## How much DNQ stops a novolac film from dissolving?

### Problem

A model resist film consists of novolac and a strongly blocking diazonaphthoquinone (DNQ) sulfonate, with one DNQ group per inhibitor molecule. The film is unexposed, and all its DNQ is intact. Treat the phenolic OH groups of the resin as sites of a lattice. A site is *open* if it can pass developer on to neighbouring open sites, and $p$ is the number of open sites divided by the number of all OH sites.

The model rests on three premises:

1. The dissolution rate is $R=k(p-p_c)^2$ for $p>p_c$ and $R=0$ for $p\le p_c$.
2. Each DNQ closes $v$ open sites, and no site is closed by two DNQ groups.
3. Adding DNQ changes neither $k$ nor the threshold $p_c$.

The loading $x$ is the number of DNQ groups per OH site, counting open and closed sites alike. All data are assumed values for this model resist:

| Quantity | Assumed value |
|---|---|
| Open fraction without DNQ, $p_0$ | 0.60 |
| Percolation threshold, $p_c$ | 0.20 |
| Sites closed per DNQ, $v$ | 4 |
| Rate without DNQ, $R_0$ | 100 nm/s |
| Trial loading, $x_1$ | 0.05 |
| Development time, $t$ | 60 s |
| Allowed thickness loss, $d$ | 10 nm |
| Resin mass per OH group, $m_{\mathrm{OH}}$ | 120 amu |
| Inhibitor mass per DNQ group, $m_{\mathrm{D}}$ | 330 amu |

The film is thicker than $d$, and its rate is constant during development.

Find:

- **(a)** the rate as a function of $x$, and the cutoff loading $x_c$ at which it vanishes;
- **(b)** the initial inhibition slope $S_0=-\left.\dfrac{d\log_{10}R}{dx}\right|_{x=0}$, where $R$ inside the logarithm stands for its value in nm/s;
- **(c)** the rate at $x_1$, compared with the rate that the initial slope would predict;
- **(d)** the smallest loading that keeps the loss within $d$, also as a weight fraction of the film.

### Solution

#### (a) Rate and cutoff

**Pause and predict.** A film has $N$ OH sites. How many are still open at loading $x$?

There are $xN$ DNQ groups, and together they close $vxN$ sites. Of the $p_0N$ sites open at the start, $p_0N-vxN$ remain. Division by $N$ gives

$$p(x)=p_0-vx .$$

Insert this into the rate law:

$$R(x)=k\,(p_0-p_c-vx)^2,\qquad R_0=k\,(p_0-p_c)^2 .$$

The ratio removes $k$:

$$\boxed{\frac{R}{R_0}=\left(1-\frac{vx}{p_0-p_c}\right)^2=\left(1-\frac{x}{x_c}\right)^2,\qquad x_c=\frac{p_0-p_c}{v}}$$

This holds for $0\le x\le x_c$.

**Pause and predict.** Beyond $x_c$ the bracket is negative, so its square grows again. Does the film start to dissolve once more?

It does not. There $p<p_c$, and premise 1 sets $R=0$.

With the data, $x_c$ = (0.60 − 0.20)/4 = 0.100 DNQ per OH.

**Check the denominator.** Suppose the loading were counted per *initially open* OH site, $y=x/p_0$. Then $p=p_0(1-vy)$, and the cutoff is $y_c=(p_0-p_c)/(vp_0)$ = 0.167. The film is the same; the loading is expressed on another basis.

#### (b) Initial inhibition slope

**Pause and predict.** If $v$ doubles, what happens to the initial slope?

Take the logarithm of the boxed result for $0\le x<x_c$:

$$\log_{10}\frac{R}{R_0}=\frac{2}{\ln 10}\,\ln\!\left(1-\frac{x}{x_c}\right).$$

Its negative derivative is the local slope

$$S(x)=\frac{2}{\ln 10}\,\frac{1}{x_c-x}.$$

At $x=0$ this becomes

$$\boxed{S_0=\frac{2}{\ln 10}\,\frac{v}{p_0-p_c}}$$

The slope is proportional to $v$, so it doubles. The prefactor $2/\ln 10$ is 0.869, and therefore $S_0$ = 0.869 × 4/(0.60 − 0.20) = 8.69 decades of rate per unit of $x$.

The two boxed results are linked by $S_0x_c=2/\ln 10$. In this model, a larger $v$ steepens the initial slope and lowers the cutoff by the same factor.

#### (c) Rate at the trial loading

**Pause and predict.** Draw $\log_{10}R$ against $x$ and extend its initial tangent. Does the rate lie above or below that line?

The local slope $S(x)$ grows as $x$ approaches $x_c$, so the curve bends downwards and the rate lies below the tangent.

Now put in the trial loading. The ratio $x_1/x_c$ is 0.500, which gives

$R(x_1)$ = 100 nm/s × (1 − 0.500)² = 25 nm/s.

The tangent predicts

$$R_{\tan}(x)=R_0\,10^{-S_0x}=R_0\,e^{-2x/x_c},$$

which at $x_1$ is 36.8 nm/s. The tangent thus overestimates the rate by a factor of 1.47.

At the cutoff the contrast is sharper. The tangent still gives $R_0e^{-2}$ = 13.5 nm/s, whereas the model rate is zero. A cutoff therefore cannot be read off as a zero of the extrapolated exponential, which has none.

The loading $x$ runs from zero to just below the cutoff in the plot of the model rate and its initial tangent on a logarithmic rate axis, with $p_0$ = 0.60, $p_c$ = 0.20, $v$ = 4 and $R_0$ = 100 nm/s held fixed. The two curves start together and are already apart at $x_1$; towards the cutoff the model rate plunges, while the tangent continues as a straight line.

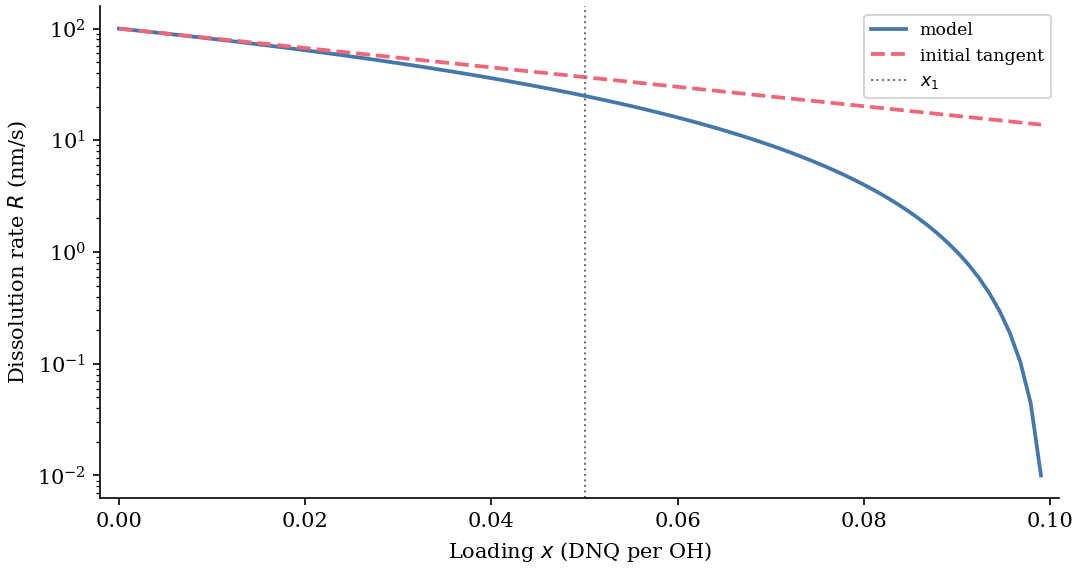

#### (d) Loading for the allowed loss

**Pause and predict.** Must the loading reach $x_c$ to meet the limit on thickness loss?

A nonzero loss is allowed, so a nonzero rate is allowed too. The largest permitted rate is

$$R_{\max}=\frac{d}{t},$$

or 10 nm / 60 s = 0.167 nm/s.

Because $R$ falls as $x$ rises towards $x_c$, the smallest sufficient loading satisfies $R(x_d)=R_{\max}$. Below the cutoff the bracket is positive, so take the positive square root:

$$1-\frac{x_d}{x_c}=\sqrt{\frac{d}{R_0t}}
\quad\Longrightarrow\quad
x_d=x_c\left(1-\sqrt{\frac{d}{R_0t}}\right).$$

The quantity under the root is a length divided by a length, so it has no unit. Its value is 10 nm / (100 nm/s × 60 s) = 0.00167, and its square root is 0.0408. Hence

$x_d$ = 0.100 × (1 − 0.0408) = 0.0959 DNQ per OH.

**Pause and predict.** Which masses turn this number ratio into a weight fraction?

For each OH group the film contains a resin mass $m_{\mathrm{OH}}$ and an inhibitor mass $x_dm_{\mathrm D}$. With no other components,

$$w_d=\frac{x_dm_{\mathrm D}}{m_{\mathrm{OH}}+x_dm_{\mathrm D}} .$$

The inhibitor mass per OH is 0.0959 × 330 amu = 31.7 amu, so $w_d$ = 31.7 amu / (120 amu + 31.7 amu) = 20.9 % by weight.

### Results

| Quantity | Value for the model resist |
|---|---|
| Cutoff loading $x_c$ | 0.100 DNQ per OH |
| Initial slope $S_0$ | 8.69 decades per unit $x$ |
| Rate at $x_1$ | 25 nm/s |
| Smallest sufficient loading $x_d$ | 0.0959 DNQ per OH |
| Weight fraction $w_d$ | 20.9 % |